A small current loop and a close pair of magnetic poles can share the same moment $m$ and the same distant dipole field. Put each in turn at the centre of a hydrogen atom as a model of the proton's magnetism; the pole pair is hypothetical. The electron spin couples to the full field $\mathbf B$, to first order in the unperturbed 1s state. The source size is $s$, and $F$ is the total spin.

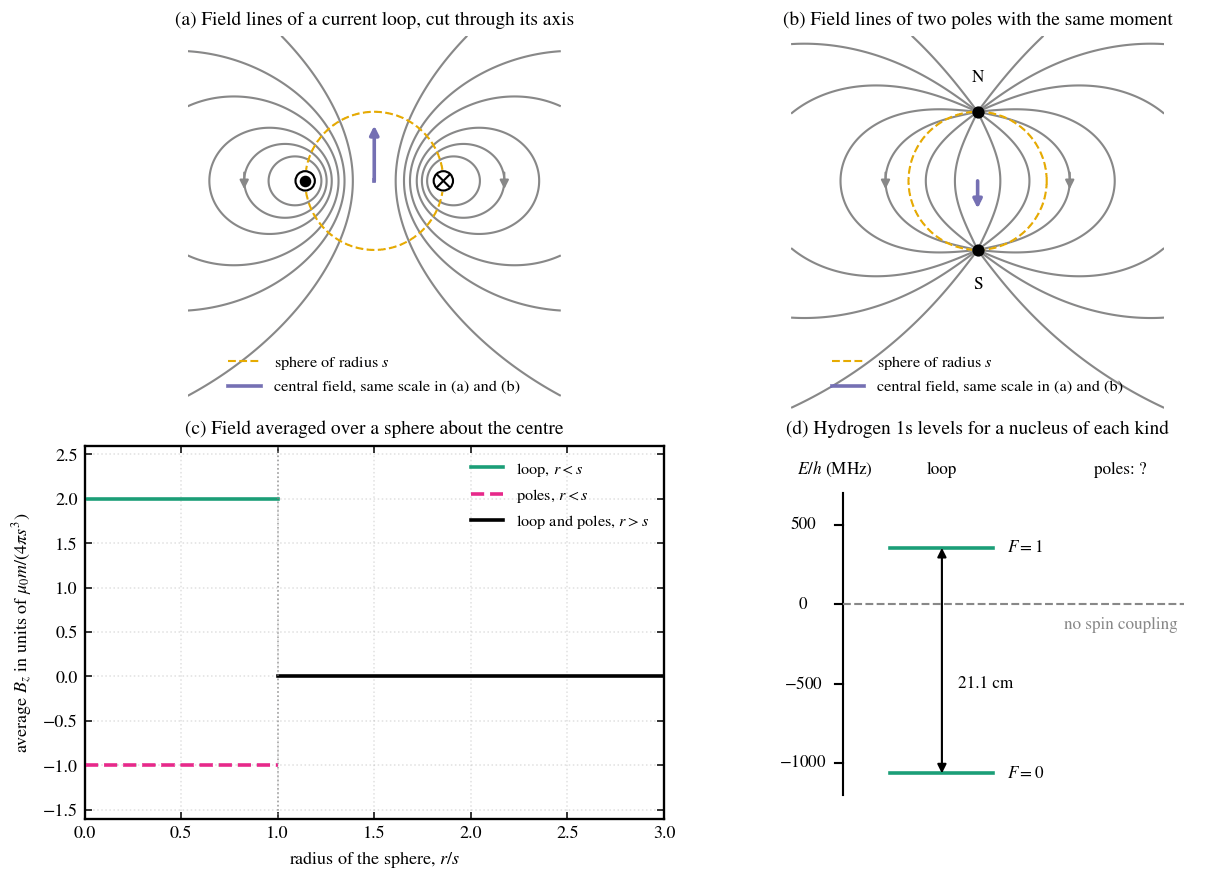

**1. Which part of the 1s cloud contributes to the mean field?**

Only the part within $s$. The 1s density is constant on each sphere about the centre, so each shell contributes its average field, and the black line in (c) gives that average for every shell outside the source.

**2. Why does the splitting survive as $s\to0$?**

The unit on the vertical axis of (c) grows as $1/s^3$, while the probability of finding the electron within $s$ shrinks as $s^3$. Their product stays finite.

**3. Where do the missing levels in (d) belong, and what wavelength follows?**

For equal $s$, that probability is common to both models, so the level shifts scale with the plateaus in (c). Divide the magenta height by the teal one, keeping the sign, and multiply both teal levels in (d) by the result. $F=1$ lands near $-180$ MHz and $F=0$ near $+530$ MHz. The order is inverted, and the gap of about 710 MHz corresponds to a line near 42 cm.

**4. Let a fraction $f$ of the moment come from poles and the rest from a loop. When does the line vanish, and what does $f=0.01$ do?**

Fields add, so the combined plateau is the teal height times $1-f$ plus the magenta height times $f$. It crosses zero at $f=2/3$: the distant dipole field is intact, yet the first-order splitting is gone. At $f=0.01$ the splitting falls by 1.5%, moving the line from 21.1 to about 21.4 cm.